# Born shift of phenol ionisation when a developer cation enters the film

**Goal.** I want the electrostatic change in the ionisation constant of a phenol group when its anion sits in a polymer film instead of in water. The film has to stay neutral, so a cation M⁺ from the developer enters as the proton leaves. The result should contain the radii of both ions, and I want to see where each one comes from.

## 1. System, premises and conventions

The film (label f) touches a large aqueous bath (label w). Write HA for the phenol group and A⁻ for its anion. The two reactions I compare are

$$\mathrm{HA(w)} \rightleftharpoons \mathrm{A^-(w)} + \mathrm{H^+(w)}, \qquad K_w,$$

$$\mathrm{HA(f)} + \mathrm{M^+(w)} \rightleftharpoons \mathrm{A^-(f)} + \mathrm{M^+(f)} + \mathrm{H^+(w)}, \qquad K_f.$$

The released proton ends in water in both reactions. I set $\mathrm{p}K=-\log_{10}K$ and define the shift as

$$\Delta \mathrm{p}K_a = \mathrm{p}K_f-\mathrm{p}K_w .$$

A positive shift therefore means a less favourable ionisation in the film.

My premises are these:

1. Film and water are uniform, linear, isotropic and incompressible dielectrics with relative permittivities $\varepsilon_f$ and $\varepsilon_w$.
2. A⁻ and M⁺ are conducting spheres of radii $r_A$ and $r_M$. Each radius is the same in both media.
3. Each ion is far from the interface and from every other ion, so its charging work is that of a single sphere in an infinite medium.
4. Activities in the film are ideal: $a_i=c_i/c^\circ$, with $c^\circ=1$ mol/L. The same concentration standard state holds in water.
5. The non-electrostatic transfer terms of A⁻, M⁺ and HA cancel in the combination that appears in section 3. The neutral HA carries no net charge and has no Born term; its dipolar solvation is counted among the non-electrostatic terms.
6. A⁻ and M⁺ are the ions admitted to the film. All other groups of the polymer stay neutral.

The symbol $e$ is the positive elementary charge, $k$ is Boltzmann's constant and $T$ is the common temperature. Equations are in SI form.

## 2. Why the cation has to be in the equilibrium

The electrochemical potential of species $i$ with charge number $z_i$ in phase $p$ is

$$\tilde\mu_i^{p}=\mu_i^{\circ,p}+kT\ln a_i^{p}+z_i e\phi_p ,$$

where $\phi_p$ is the mean electric potential of the phase. Let $\Delta\phi=\phi_f-\phi_w$.

First I leave M⁺ out and write the equilibrium for a proton that leaves the film alone, $\tilde\mu_{HA}^{f}=\tilde\mu_{A}^{f}+\tilde\mu_{H}^{w}$. Collecting the logarithms gives

$$\ln\frac{a_A^f a_H^w}{a_{HA}^f}=-\frac{\mu_A^{\circ,f}+\mu_H^{\circ,w}-\mu_{HA}^{\circ,f}}{kT}+\frac{e\Delta\phi}{kT}.$$

The right-hand side contains the potential difference between the phases. This quotient is thus not fixed by standard potentials and temperature.

The partition equilibrium of the cation, $\tilde\mu_M^{f}=\tilde\mu_M^{w}$, supplies a second relation:

$$\ln\frac{a_M^f}{a_M^w}=-\frac{\mu_M^{\circ,f}-\mu_M^{\circ,w}}{kT}-\frac{e\Delta\phi}{kT}.$$

Adding the two equations removes $\Delta\phi$. What remains is the equilibrium constant of the exchange,

$$K_f=\frac{a_A^f\,a_M^f\,a_H^w}{a_{HA}^f\,a_M^w},\qquad -kT\ln K_f=\Delta G_f^\circ,$$

with

$$\Delta G_f^\circ=\mu_A^{\circ,f}+\mu_M^{\circ,f}+\mu_H^{\circ,w}-\mu_{HA}^{\circ,f}-\mu_M^{\circ,w}.$$

The cancellation follows from charge bookkeeping: one positive charge enters the film and one leaves it. It also brings the cation's transfer free energy into the constant.

## 3. Reducing the shift to transfer free energies

For the aqueous reference reaction,

$$\Delta G_w^\circ=\mu_A^{\circ,w}+\mu_H^{\circ,w}-\mu_{HA}^{\circ,w}.$$

I subtract this from $\Delta G_f^\circ$. The term $\mu_H^{\circ,w}$ occurs in both and drops out. With the transfer free energy from water to film defined as $\Delta_t\mu_i=\mu_i^{\circ,f}-\mu_i^{\circ,w}$,

$$\Delta G_f^\circ-\Delta G_w^\circ=\Delta_t\mu_A+\Delta_t\mu_M-\Delta_t\mu_{HA}.$$

Next I split each transfer term into a non-electrostatic part $n_i$ and a Born part $g_i$. Premise 5 states that $n_A+n_M-n_{HA}=0$ and $g_{HA}=0$. Hence

$$\Delta G_f^\circ-\Delta G_w^\circ=g_A+g_M .$$

Since $\mathrm{p}K=\Delta G^\circ/(kT\ln 10)$ for each reaction,

$$\Delta\mathrm{p}K_a=\frac{g_A+g_M}{kT\ln 10}.$$

What is left is the electrostatic work of moving one sphere from water to film.

## 4. Charging work of one sphere

Consider a conducting sphere of radius $r$ carrying charge $q$ in a medium of relative permittivity $\varepsilon$. Gauss's law gives the radial field outside it,

$$E(R)=\frac{q}{4\pi\varepsilon_0\varepsilon R^2},\qquad R>r.$$

Integrating the field from the surface to infinity gives the surface potential relative to infinity:

$$\varphi(q)=\int_r^\infty E\,dR=\frac{q}{4\pi\varepsilon_0\varepsilon r}.$$

I charge the sphere reversibly. Bringing a further charge $dq$ from infinity costs $\varphi(q)\,dq$, so a final charge $Q=\pm e$ costs

$$W(\varepsilon,r)=\int_0^{Q}\frac{q\,dq}{4\pi\varepsilon_0\varepsilon r}=\frac{Q^2}{8\pi\varepsilon_0\varepsilon r}=\frac{e^2}{8\pi\varepsilon_0\varepsilon r}.$$

The factor 8 contains the factor $1/2$ from the growing charge. The sign of the ion drops out because the charge is squared.

The stored field energy provides a second route. The field inside the conductor is zero, and in a linear dielectric the energy density outside is $\tfrac12\varepsilon_0\varepsilon E^2$. Therefore

$$W=\int_r^\infty \frac{\varepsilon_0\varepsilon}{2}\left(\frac{e}{4\pi\varepsilon_0\varepsilon R^2}\right)^2 4\pi R^2\,dR
=\frac{e^2}{8\pi\varepsilon_0\varepsilon}\int_r^\infty\frac{dR}{R^2}
=\frac{e^2}{8\pi\varepsilon_0\varepsilon r}.$$

Both routes agree. At constant temperature this reversible work is a free energy. The medium is incompressible by premise 1, so no volume work accompanies the charging and $W$ enters the standard chemical potential directly.

To transfer an ion I discharge the sphere in water, move the neutral sphere across and recharge it in the film. The middle step belongs to $n_i$. The other two steps give

$$g_i=W(\varepsilon_f,r_i)-W(\varepsilon_w,r_i)=\frac{e^2}{8\pi\varepsilon_0 r_i}\left(\frac1{\varepsilon_f}-\frac1{\varepsilon_w}\right).$$

There is no further term for the attraction between A⁻ and M⁺. For two small charges at distance $d$ in the film this energy is $-e^2/(4\pi\varepsilon_0\varepsilon_f d)$, which tends to zero as $d\to\infty$. Premise 3 places the ions in that limit.

## 5. The result

Inserting $g_A$ and $g_M$ into the expression of section 3 gives

$$\boxed{\;\Delta\mathrm{p}K_a=\frac{e^2}{8\pi\varepsilon_0 kT\ln 10}\left(\frac1{\varepsilon_f}-\frac1{\varepsilon_w}\right)\left(\frac1{r_A}+\frac1{r_M}\right)\;}$$

The prefactor is a length, the permittivity bracket is a pure number and the radius bracket is an inverse length, so the shift is dimensionless as required.

Three consequences follow directly.

**Sign.** For $\varepsilon_f<\varepsilon_w$ the permittivity bracket is positive, and so is the shift. For $\varepsilon_f=\varepsilon_w$ the shift vanishes.

**Share of the cation.** Dividing the M⁺ term by the sum gives

$$\frac{g_M}{g_A+g_M}=\frac{1/r_M}{1/r_A+1/r_M}=\frac{r_A}{r_A+r_M}.$$

The cation contributes more than half of the shift whenever $r_M<r_A$.

**Change of cation.** Replacing M⁺ by a cation M′⁺ of radius $r_{M'}$ leaves the anion term untouched. If premise 5 holds for both cations, the shift changes by

$$\frac{e^2}{8\pi\varepsilon_0 kT\ln10}\left(\frac1{\varepsilon_f}-\frac1{\varepsilon_w}\right)\left(\frac1{r_{M'}}-\frac1{r_M}\right).$$

For $\varepsilon_f<\varepsilon_w$ a larger cation lowers the shift.

## 6. From the constant to the ionised fraction

The constant $K_f$ contains the cation activity in the film, so I still need to link it to the fraction $\theta$ of ionised phenol groups. Let $C$ be the total concentration of phenol groups and $\gamma=C/c^\circ$. Then $a_A^f=\theta\gamma$ and $a_{HA}^f=(1-\theta)\gamma$. By premise 6 neutrality of the film requires $a_M^f=a_A^f=\theta\gamma$. Substitution into $K_f$ gives

$$K_f=\frac{\theta^2\gamma\,a_H^w}{(1-\theta)\,a_M^w}.$$

With $\mathrm{pH}=-\log_{10}a_H^w$ I collect the known quantities in

$$\kappa=\frac{K_f a_M^w}{\gamma a_H^w}=\frac{a_M^w}{\gamma}\,10^{\,\mathrm{pH}-\mathrm{p}K_f},\qquad \frac{\theta^2}{1-\theta}=\kappa .$$

The quadratic $\theta^2+\kappa\theta-\kappa=0$ has one positive root. Written without a difference of nearly equal terms, it is

$$\theta=\frac{2}{1+\sqrt{1+4/\kappa}} .$$

Half ionisation, $\theta=1/2$, corresponds to $\kappa=1/2$, and therefore to

$$\mathrm{pH}_{1/2}=\mathrm{p}K_f+\log_{10}\frac{\gamma}{2a_M^w}.$$

At fixed $\gamma$ and $a_M^w$ the Born shift moves this pH one for one. The half-ionisation pH equals $\mathrm{p}K_f$ when $\gamma=2a_M^w$.

The fraction itself responds differently. From $\theta^2=\kappa(1-\theta)$ it follows that $\theta/\sqrt\kappa=\sqrt{1-\theta}$, which tends to 1 as $\theta\to0$. In that limit $\theta$ is proportional to $\sqrt{K_f}$, and one extra unit of $\mathrm{p}K_f$ lowers $\log_{10}\theta$ by one half. The square root arises because each ionisation puts two ions into the film.

## 7. Numerical illustration: fluoroalcohol polymer film with Li⁺

I take a model film whose matrix is a fluoroalcohol polymer of low permittivity and which carries phenol groups. The matrix enters through $\varepsilon_f$, and its alcohol groups stay neutral by premise 6. The bath supplies Li⁺ as M⁺.

The conditions are $T=$ 298 K, a bath pH of 13 and a Li⁺ activity of 0.1. The model parameters, all assumed, are:

- film permittivity $\varepsilon_f=$ 5 and water permittivity $\varepsilon_w=$ 78;
- anion radius $r_A=$ 0.35 nm and Li⁺ radius $r_M=$ 0.2 nm;
- aqueous phenol constant $\mathrm{p}K_w=$ 10;
- phenol concentration $C=$ 2 mol/L, so that $\gamma=$ 2.

The prefactor $e^2/(8\pi\varepsilon_0kT\ln10)$ is 12.2 nm, and the permittivity bracket is 0.187. The two contributions are:

| Ion | Transfer free energy / eV | Contribution to $\Delta\mathrm{p}K_a$ |
|---|---|---|
| A⁻ | 0.385 | 6.51 |
| Li⁺ | 0.674 | 11.4 |

Their sum is

$\Delta\mathrm{p}K_a=$ **17.9**, which gives $\mathrm{p}K_f=$ 27.9.

The cation's share of the shift is 63.6 %, in accordance with $r_A/(r_A+r_M)$.

The shift $\Delta\mathrm{p}K_a$ and its two ionic contributions are plotted against the film permittivity, with $T=$ 298 K, $\varepsilon_w=$ 78, $r_A=$ 0.35 nm and $r_M=$ 0.2 nm held fixed. All three curves fall steeply at low $\varepsilon_f$ and flatten towards higher values, and the Li⁺ contribution stays above that of the anion throughout. At twice the permittivity of the model film the sum is down to 8.34.

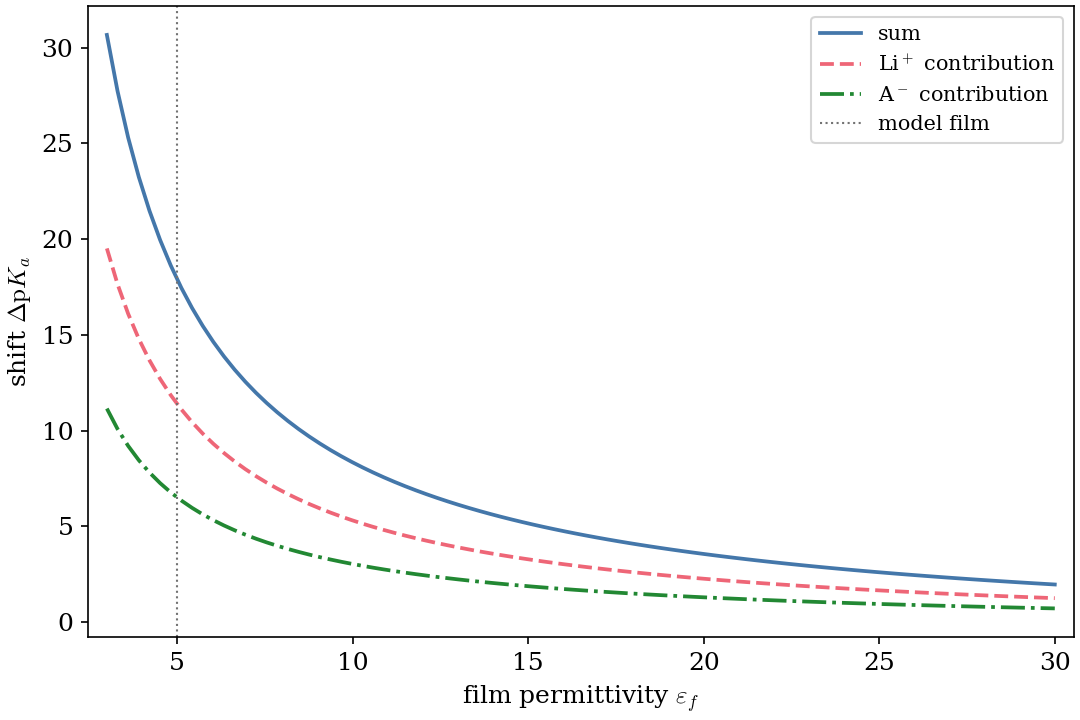

For the ionised fraction I first set the Born shift to zero and keep everything else. Then $\kappa=$ 50 and $\theta=$ 0.981. With the shift included, $\kappa=$ 6.18 × 10⁻¹⁷ and $\theta=$ 7.86 × 10⁻⁹. In this model the electrostatic cost of placing two separated ions in the film turns a mostly ionised phenol population into one with fewer than one ionised group in a million.